\textbf{Problem.} Non-interacting, spin-unpolarised electrons at zero temperature carry one density mode, $n=n_0(1+\epsilon\cos qx)$, with $q>0$ and $|\epsilon|\ll1$. In Hartree atomic units, take the kinetic-energy functional
\begin{equation}
T=C\int n^{5/3}\,d^3r+\int\frac{|\nabla n|^2}{8n}\,d^3r+C\iint n_1^a\,W(\xi,\mathbf r_1-\mathbf r_2)\,n_2^b\,d^3r_1\,d^3r_2 ,
\end{equation}
\begin{equation}
\xi=\left[\frac{k_F(n_1)^g+k_F(n_2)^g}{2}\right]^{1/g},\qquad k_F(n)=(3\pi^2n)^{1/3},
\end{equation}
where $n_i=n(\mathbf r_i)$, $C=\frac{3}{10}(3\pi^2)^{2/3}$ and $g\neq0$. At fixed $\xi$, $W$ has the bounded Fourier transform $w(\eta)$, with $\eta=q/(2\xi)$ and $w(0)=0$; any $n_0$ in $w$ is held fixed. Find the equation for $w$ that makes $T$ correct to order $\epsilon^2$. Solve it for $g=1$, $a,b=(5\pm\sqrt5)/6$, evaluate a model of bcc Li, and compare with general exponents.

\textbf{1. Target.} In the uniform gas $\xi=k_0=k_F(n_0)$, and the Lindhard response is $-k_0F_L/\pi^2$, with
\begin{equation}
F_L=\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right| .
\end{equation}
The second functional derivative of the kinetic energy is minus the inverse response. The mode therefore costs $t_0/F_L$ per electron, where $t_0=\epsilon^2k_0^2/12$. The first two terms of $T$ supply $t_0$ and $3\eta^2t_0$, so the third must supply $t_0G$, with
\begin{equation}
G(\eta)=\frac1{F_L}-3\eta^2-1 .
\end{equation}
$G$ is continuous and $G(0)=0$. At large $\eta$, $F_L=1/(3\eta^2)+1/(15\eta^4)+\dots$, so $G(\infty)=-8/5$.

\textbf{2. Matching.} Expand the third integrand in $\delta n_1$ and $\delta n_2$. Terms lacking either variation vanish, because integrating over that position gives $w(0)=0$ for every $\xi$. The mixed term remains. With $D_i=n_i\,\partial/\partial n_i$, at $n_1=n_2=n_0$,
\begin{equation}
D_i\ln\xi=\frac16,\qquad D_1D_2\ln\xi=-\frac{g}{36}.
\end{equation}
Acting on $w$, $\xi\,\partial/\partial\xi=-\theta$, where $\theta=\eta\,d/d\eta$. Hence
\begin{equation}
D_1D_2\left(n_1^an_2^bw\right)=n_0^{a+b}\left[ab-\frac{a+b}{6}\,\theta+\frac{\theta^2+g\theta}{36}\right]w .
\end{equation}
Multiplying by $C\epsilon^2/(2n_0)$ gives the energy per electron. Equating this to $t_0G$, with $Cn_0^{2/3}=3k_0^2/10$, yields the Wang--Govind--Carter equation
\begin{equation}\label{eq:wgc}
\eta^2w''+[g+1-6(a+b)]\,\eta w'+36ab\,w=20\,n_0^{5/3-a-b}\,G(\eta).
\end{equation}

\textbf{3. Closed form.} For the chosen exponents,
\begin{equation}\label{eq:model}
\eta^2w''-8\eta w'+20w=(\theta-4)(\theta-5)w=20G .
\end{equation}
Define
\begin{equation}
I_p(\eta)=\int_0^1u^{p-1}G(\eta/u)\,du=\eta^p\int_\eta^\infty\frac{G(t)}{t^{p+1}}\,dt ,
\end{equation}
so that $\theta I_p=pI_p-G$. Then
\begin{equation}
w=20(I_4-I_5),\qquad \eta w'=20(4I_4-5I_5),\qquad \eta^2w''=20(12I_4-20I_5+G)
\end{equation}
satisfy Eq.~(\ref{eq:model}), with $w(0)=0$ and $w(\infty)=-8/5$. The homogeneous solutions $\eta^4$ and $\eta^5$ vanish at the origin, so $w(0)=0$ fixes neither constant; boundedness at infinity removes both.

\textbf{4. Numbers.} Model bcc Li by one free electron per atom and an assumed lattice constant $d=3.5$~\AA, so $n_0=2/d^3$ and $k_0=1.114$~\AA$^{-1}$. Take $\epsilon=0.1$ and the shortest reciprocal lattice vector, $q=2\pi\sqrt2/d$. Then $\eta=1.140$, $F_L=0.3210$, $G=-1.782$, and
\begin{equation}
w=-1.666,\qquad \eta w'=0.1812,\qquad \eta^2w''=-0.8726.
\end{equation}
The three terms of $T$ contribute 7.88, 30.70 and $-14.03$~meV per electron. Their sum, 24.54~meV, equals the model's Lindhard value $t_0/F_L$. Freezing $\xi$ in this kernel would drop both derivative terms and change the third contribution to $t_0w=-13.12$~meV.

The third term's energy per electron, in units of $t_0$, is plotted against $\eta$ for $g=1$ and $a,b=(5\pm\sqrt5)/6$: it equals $G$ when $\xi$ follows the density and $w$ when $\xi$ is frozen. Both curves run from $0$ to $-8/5$, but $w$, a weighted average of $G$ over larger arguments, lacks the sharp dip near $\eta=1$. The gap between them is the contribution of the two derivative terms, which at the Li value $\eta=1.140$ amounts to $-0.91$~meV per electron.

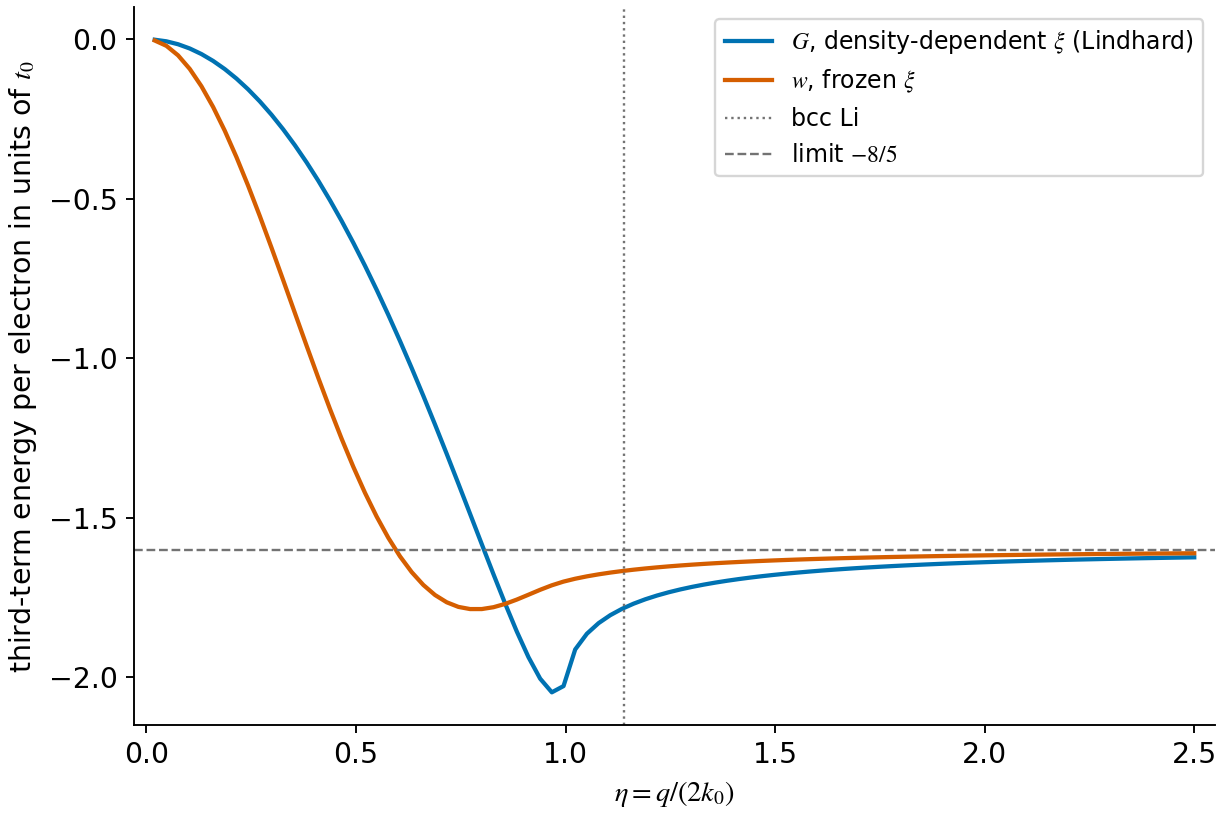

\textbf{5. General exponents.} The homogeneous solutions $\eta^p$ of Eq.~(\ref{eq:wgc}) obey
\begin{equation}
p^2+[g-6(a+b)]\,p+36ab=0 .
\end{equation}
For $ab>0$ and $g<6(a+b)$, both roots $p_1,p_2$ have positive real parts, and the argument of step 3 gives the unique bounded solution
\begin{equation}
w=20\,n_0^{5/3-a-b}\,\frac{I_{p_1}-I_{p_2}}{p_2-p_1},\qquad w(0)=0,\qquad w(\infty)=-\frac{8\,n_0^{5/3-a-b}}{9ab},
\end{equation}
a double root being taken as a limit. The model is the case $p_1=4$, $p_2=5$. Distinct Fourier modes decouple at second order, so the one-mode condition covers any weak modulation. For $a+b=5/3$, $n_0$ drops out of $w$, and one kernel reproduces the Lindhard response at every uniform density; otherwise the match holds at the reference density alone.